## Limits and scaling of the wrap-around contact resistance

### Premises and conventions

A straight semiconductor body of cross-section $A$ and resistivity $\rho$ runs along $x$ through a metallic shell. The shell touches a length $P$ of the perimeter from $x=0$ to $x=L$. The interface has the specific resistivity $\rho_c$, in resistance times area. The state is steady, the conduction in the body and through the interface is linear, and all coefficients are uniform along the contact. The shell is an equipotential and sets the zero of potential. The current enters the contacted segment at $x=0$, and the end face at $x=L$ passes no current.

Let $V(x)$ be the potential of the body and $I(x)$ its axial current, positive toward larger $x$. The potential is first taken as uniform over the cross-section. A later section replaces this premise for a circular wire. The contact resistance is defined as $R=V(0)/I(0)$. It includes the body under the shell and excludes the body outside it.

Ohm's law along the body and charge conservation give

$$\frac{dV}{dx}=-rI,\qquad \frac{dI}{dx}=-gV,\qquad r=\frac{\rho}{A},\qquad g=\frac{P}{\rho_c}.$$

### Dimensional analysis

The six quantities $R,\rho,\rho_c,A,P,L$ contain two independent dimensions, resistance and length. Dimensional analysis of this list alone leaves four dimensionless groups. The cable equations reduce the list, because $\rho$, $\rho_c$, $A$ and $P$ enter through $r$ and $g$. The four quantities $R,r,g,L$ then leave two groups:

$$R\sqrt{\frac{g}{r}}=F(\lambda),\qquad \lambda=L\sqrt{rg}=\frac{L}{L_T},\qquad L_T=\sqrt{\frac{\rho_cA}{\rho P}}.$$

The function $F$ follows from the equations. Elimination of $I$ gives $V''=V/L_T^2$. The condition $I(L)=0$ means $V'(L)=0$, so that

$$V(x)=V(0)\,\frac{\cosh[(L-x)/L_T]}{\cosh(L/L_T)}.$$

The entering current is $I(0)=-V'(0)/r=V(0)\tanh\lambda/(rL_T)$. With $rL_T=\sqrt{r/g}$ the resistance is

$$R=R_\infty\coth\lambda,\qquad R_\infty=\sqrt{\frac{\rho\rho_c}{PA}}.$$

Thus $F=\coth$. The transfer length $L_T$ sets the scale of the potential decay, and $R_\infty$ is the resistance of an infinitely long contact.

### Short and long contacts

For small $\lambda$, the expansion $\coth\lambda=1/\lambda+\lambda/3+O(\lambda^3)$ gives

$$R=\frac{\rho_c}{PL}+\frac{1}{3}\frac{\rho L}{A}+\dots$$

The first term is the interface resistance spread over the contacted area $PL$. The second has a direct meaning: at leading order the current leaves uniformly, $I=I(0)(1-x/L)$, and the axial dissipation divided by $I(0)^2$ is

$$\frac{\rho}{A}\int_0^L\left(1-\frac{x}{L}\right)^2dx=\frac{1}{3}\frac{\rho L}{A}.$$

For large $\lambda$ the identity

$$\coth\lambda=1+\frac{2}{e^{2\lambda}-1}$$

gives $R=R_\infty(1+2e^{-2\lambda}+\dots)$. The approach to the long limit is exponential, whereas the correction to the short limit is algebraic.

These forms bracket the resistance for every $\lambda>0$:

$$1+2e^{-2\lambda}<\coth\lambda<\frac{1}{\lambda}+\frac{\lambda}{3}\,.$$

The left inequality follows from $e^{2\lambda}-1<e^{2\lambda}$. For the right one, multiply by $\lambda\sinh\lambda$ and compare the power series of $(1+\lambda^2/3)\sinh\lambda$ and $\lambda\cosh\lambda$. The coefficient of $\lambda^{2n+1}$ in their difference is

$$\frac{1}{(2n+1)!}\,\frac{4n(n-1)}{3},$$

which vanishes for $n=0$ and $n=1$ and is positive for $n\ge2$.

$\lambda$, the contact length in units of $L_T$, is varied in the plot of $R/R_\infty=\coth\lambda$ and its two bounds, with $R_\infty$ and $L_T$ held fixed. The short form lies above the full result and merges with it at small $\lambda$, while the long form lies below and merges with it at large $\lambda$.

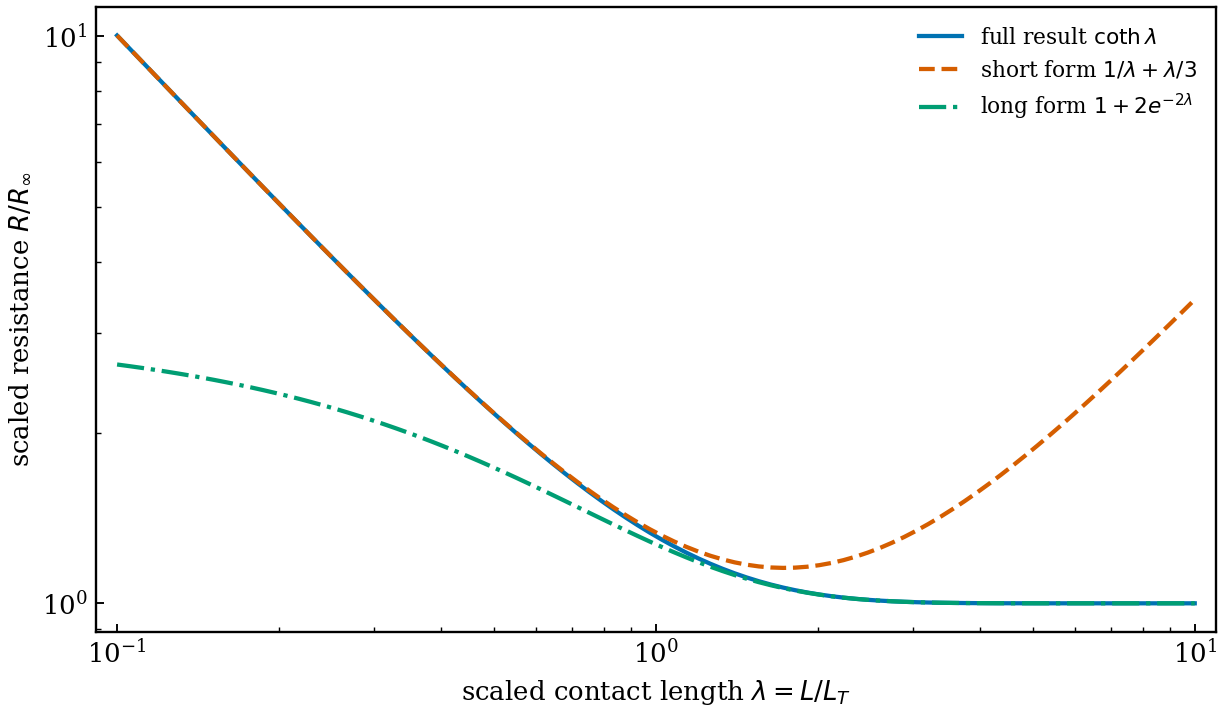

### Where the crossover lies

The leading forms $\rho_c/(PL)$ and $R_\infty$ are equal at $\lambda=1$, that is, at $L=L_T$. There the resistance is $\coth 1$ = 1.31 times either form. The two corrected forms lie equally far from $R$ at $\lambda$ = 1.11, where each differs from it by 2.2 %.

A tolerance $\varepsilon$ turns the crossover into an interval. The upper bound on $\coth\lambda$ shows that $R$ exceeds $\rho_c/(PL)$ by a fraction less than $\varepsilon$ of the latter if

$$L\le L_T\sqrt{3\varepsilon}.$$

On the long side, $\coth\lambda\le1+\varepsilon$ is equivalent to

$$L\ge L_\varepsilon=\frac{L_T}{2}\ln\left(1+\frac2\varepsilon\right).$$

Halving the tolerance therefore lengthens $L_\varepsilon$ by nearly $(L_T/2)\ln 2$ when $\varepsilon\ll1$, while it shortens the first limit by the factor $\sqrt2$.

### Regimes of each parameter

The other variables are held fixed while one is changed. Crossover values, marked by a star, are defined by $\lambda=1$:

$$\rho^*=\frac{\rho_cA}{PL^2},\quad \rho_c^*=\frac{\rho PL^2}{A},\quad A^*=\frac{\rho PL^2}{\rho_c},\quad P^*=\frac{\rho_cA}{\rho L^2}.$$

Consequently

$$\lambda^2=\frac{L^2}{L_T^2}=\frac{\rho}{\rho^*}=\frac{\rho_c^*}{\rho_c}=\frac{A^*}{A}=\frac{P}{P^*}.$$

For a circular wire of radius $a$ with full contact, $A=\pi a^2$ and $P=2\pi a$. Then

$$L_T=\sqrt{\frac{\rho_ca}{2\rho}},\qquad R_\infty=\sqrt{\frac{\rho\rho_c}{2\pi^2a^3}},\qquad a^*=\frac{2\rho L^2}{\rho_c},\qquad \lambda^2=\frac{a^*}{a}.$$

With $R_s=\rho_c/(PL)$, the limits within the cable equations are as follows.

| Parameter | Small value | Large value |
|---|---|---|
| $L$ | $R_s[1+\frac{1}{3}L^2/L_T^2]$ | $R_\infty(1+2e^{-2L/L_T})$ |
| $\rho$ | $R_s[1+\frac{1}{3}\rho/\rho^*]$ | $R_\infty(1+2e^{-2\sqrt{\rho/\rho^*}})$ |
| $\rho_c$ | $R_\infty(1+2e^{-2\sqrt{\rho_c^*/\rho_c}})$ | $R_s[1+\frac{1}{3}\rho_c^*/\rho_c]$ |
| $A$ at fixed $P$ | $R_\infty(1+2e^{-2\sqrt{A^*/A}})$ | $R_s[1+\frac{1}{3}A^*/A]$ |
| $P$ at fixed $A$ | $R_s[1+\frac{1}{3}P/P^*]$ | $R_\infty(1+2e^{-2\sqrt{P/P^*}})$ |
| $a$, circular wire | $R_\infty(1+2e^{-2\sqrt{a^*/a}})$ | $R_s[1+\frac{1}{3}a^*/a]$ |

Partial coverage gives a small $P$ at fixed $A$, and flattening a fully wrapped body into a sheet gives a large one. For the circular wire the resistance passes from $a^{-3/2}$ at small radius to $a^{-1}$ at large radius.

### Local exponents and variability

Define $S_X=\partial\ln R/\partial\ln X$ with the other variables fixed, and

$$s=\frac{2\lambda}{\sinh2\lambda}.$$

Since $d\ln\coth\lambda/d\ln\lambda=-s$, the chain rule gives

$$S_L=-s,\qquad S_\rho=\frac{1-s}{2},\qquad S_{\rho_c}=\frac{1+s}{2},$$

$$S_A=-\frac{1-s}{2},\qquad S_P=-\frac{1+s}{2}.$$

For a circular wire, $A\propto a^2$ and $P\propto a$, hence

$$S_a=2S_A+S_P=-\frac{3-s}{2}.$$

The power series of $\sinh$ shows that $s$ falls from 1 toward 0 as $\lambda$ grows. The exponents therefore move monotonically between the values in the two limits. Small independent relative deviations $\delta_X$ with standard deviations $\sigma_X$ give, to first order,

$$\left(\frac{\sigma_R}{R}\right)^2=\sum_XS_X^2\sigma_X^2,$$

where the sum runs over an independent set such as $\rho,\rho_c,L,a$.

Two identities follow from dimensions. Scaling the unit of resistance requires $S_\rho+S_{\rho_c}=1$. Scaling the unit of length requires

$$S_\rho+2S_{\rho_c}+S_L+2S_A+S_P=0.$$

The exponents above satisfy both.

The exponent $S_{\rho_c}$ is also the fraction of the power dissipated at the interface. With $u=(L-x)/L_T$, the ratio of interface power to total power is

$$\frac{\int_0^\lambda\cosh^2u\,du}{\sinh\lambda\cosh\lambda}=\frac12+\frac{\lambda}{\sinh2\lambda}=S_{\rho_c}.$$

The rest, $S_\rho$, is dissipated along the body. The interface share falls from 1 in the short limit to 1/2 in the long limit.

The range $-1<S_P<-1/2$ also bounds the gain from wrapping. Within the cable equations, halving the contacted perimeter at fixed $A$ raises $R$ by a factor between $\sqrt2$ and 2. The lower factor belongs to the long limit and the upper to the short limit.

### Radial potential drop in a circular wire

The premise of a uniform potential across the section introduces another dimensionless group. In a fully wrapped circular wire it is

$$\beta=\frac{\rho a}{\rho_c},\qquad \frac{L_T}{a}=\frac{1}{\sqrt{2\beta}}.$$

Inside the wire the potential $\phi(r_\perp,x)$, with $r_\perp$ the distance from the axis, obeys Laplace's equation. The axisymmetric form

$$\phi\propto J_0(kr_\perp)\cosh[k(L-x)]$$

satisfies that equation and the condition of no current at $x=L$. Continuity of the radial current at the shell, $-\rho^{-1}\partial\phi/\partial r_\perp=\phi/\rho_c$, requires

$$yJ_1(y)=\beta J_0(y),\qquad y=ka.$$

The smallest positive root gives the slowest decay, with length $\ell=1/k=a/y$. If the entrance potential has the profile of this mode, the ratio of its mean over the section to the total current is

$$R_1=\frac{\rho\ell}{A}\coth\frac{L}{\ell}.$$

This is the cable result with $L_T$ replaced by $\ell$ at fixed $\rho/A$.

**Small $\beta$.** The Bessel series give $yJ_1/J_0=(y^2/2)(1+y^2/8+\dots)$, hence $y^2=2\beta(1-\beta/4+\dots)$ and

$$\ell=L_T\left(1+\frac\beta8+\dots\right).$$

Because $\partial\ln R_1/\partial\ln\ell=1+2(L/\ell)/\sinh(2L/\ell)$, the resistance becomes

$$R_1=R\left[1+(1+s)\frac\beta8+\dots\right].$$

To this order the radial drop acts as the replacement $\rho_c\to\rho_c+\rho a/4$.

**Large $\beta$.** The root approaches the first zero $j$ of $J_0$, where $j$ = 2.405. Setting $y=j-\delta$ gives $J_0(y)\simeq\delta J_1(j)$ and $\delta\simeq j/\beta$. Therefore

$$\ell=\frac aj\left(1+\frac1\beta+\dots\right).$$

The decay length tends to a fraction of the radius, while $L_T$ would tend to zero. The two leading forms $a/\sqrt{2\beta}$ and $a/j$ meet at $\beta=j^2/2$ = 2.89. As $\rho_c\to0$, the resistance for this entrance profile tends to

$$R_1\to\frac{\rho}{\pi aj}\coth\frac{jL}{a}.$$

The square-root law in $\rho_c$ thus occupies the window

$$\rho a\ll\rho_c\ll\frac{2\rho L^2}{a},$$

which requires $L\gg a$. The short-contact law of the wire requires $2\rho L^2/\rho_c\ll a\ll\rho_c/\rho$, and hence $\rho L\ll\rho_c$.

### Numbers for a model nanowire

The model represents a doped germanium nanowire in a nickel germanide shell by a uniform circular conductor and an equipotential surface. It has an assumed radius of 10 nm, an assumed resistivity of 0.001 Ω cm and an assumed interface resistivity of 10⁻⁸ Ω cm². The results below belong to this model and are not material data.

The section has $A$ = 314 nm² and $P$ = 62.8 nm. These values give

- $L_T$ = 22.4 nm,
- $R_\infty$ = 712 Ω,
- $\beta$ = 0.100.

Four contact lengths show the two regimes. The short form in the table is $\rho_c/(PL)+\frac{1}{3}\rho L/A$, and the long form is $R_\infty(1+2e^{-2\lambda})$.

| $L$ (nm) | $\lambda$ | $R$ (Ω) | Short form (Ω) | Long form (Ω) |
|---|---|---|---|---|
| 10 | 0.447 | 1696 | 1698 | 1294 |
| 20 | 0.894 | 997.5 | 1008 | 949.7 |
| 40 | 1.79 | 752.7 | 822.3 | 751.5 |
| 80 | 3.58 | 712.9 | 1048 | 712.9 |

For a tolerance $\varepsilon$ = 0.1, the leading short form is sufficient up to $L$ = 12.2 nm, and the leading long form from $L$ = 34.0 nm. The contact of 20 nm lies between these limits. Its crossover values, with one parameter changed at a time, are:

| Parameter | Model value | Crossover value |
|---|---|---|
| $\rho$ (Ω cm) | 0.001 | 0.00125 |
| $\rho_c$ (Ω cm²) | 10⁻⁸ | 8.00 × 10⁻⁹ |
| $A$ at fixed $P$ (nm²) | 314 | 251 |
| $P$ at fixed $A$ (nm) | 62.8 | 78.5 |
| $a$ (nm) | 10 | 8 |

At this length $s$ = 0.615. The local exponents are $S_\rho$ = 0.192, $S_{\rho_c}$ = 0.808, $S_L$ = −0.615 and $S_a$ = −1.19. A small relative change in radius therefore alters $R$ more than an equal relative change in any of the other three parameters. The interface dissipates 80.8 % of the power. Contacting half of the perimeter instead of all of it would multiply the cable resistance by 1.80.

The root of the radial equation gives $\ell$ = 22.64 nm, compared with $L_T$ = 22.36 nm. For the entrance profile of the slowest mode, the resistance at 20 nm rises from 997.5 Ω to 1018 Ω, an increase of 2.0 %. If $\rho_c$ were reduced to zero at the same $\rho$, $a$ and $L$, the corresponding resistance would remain at 132 Ω because the body itself still has to carry the current to the shell.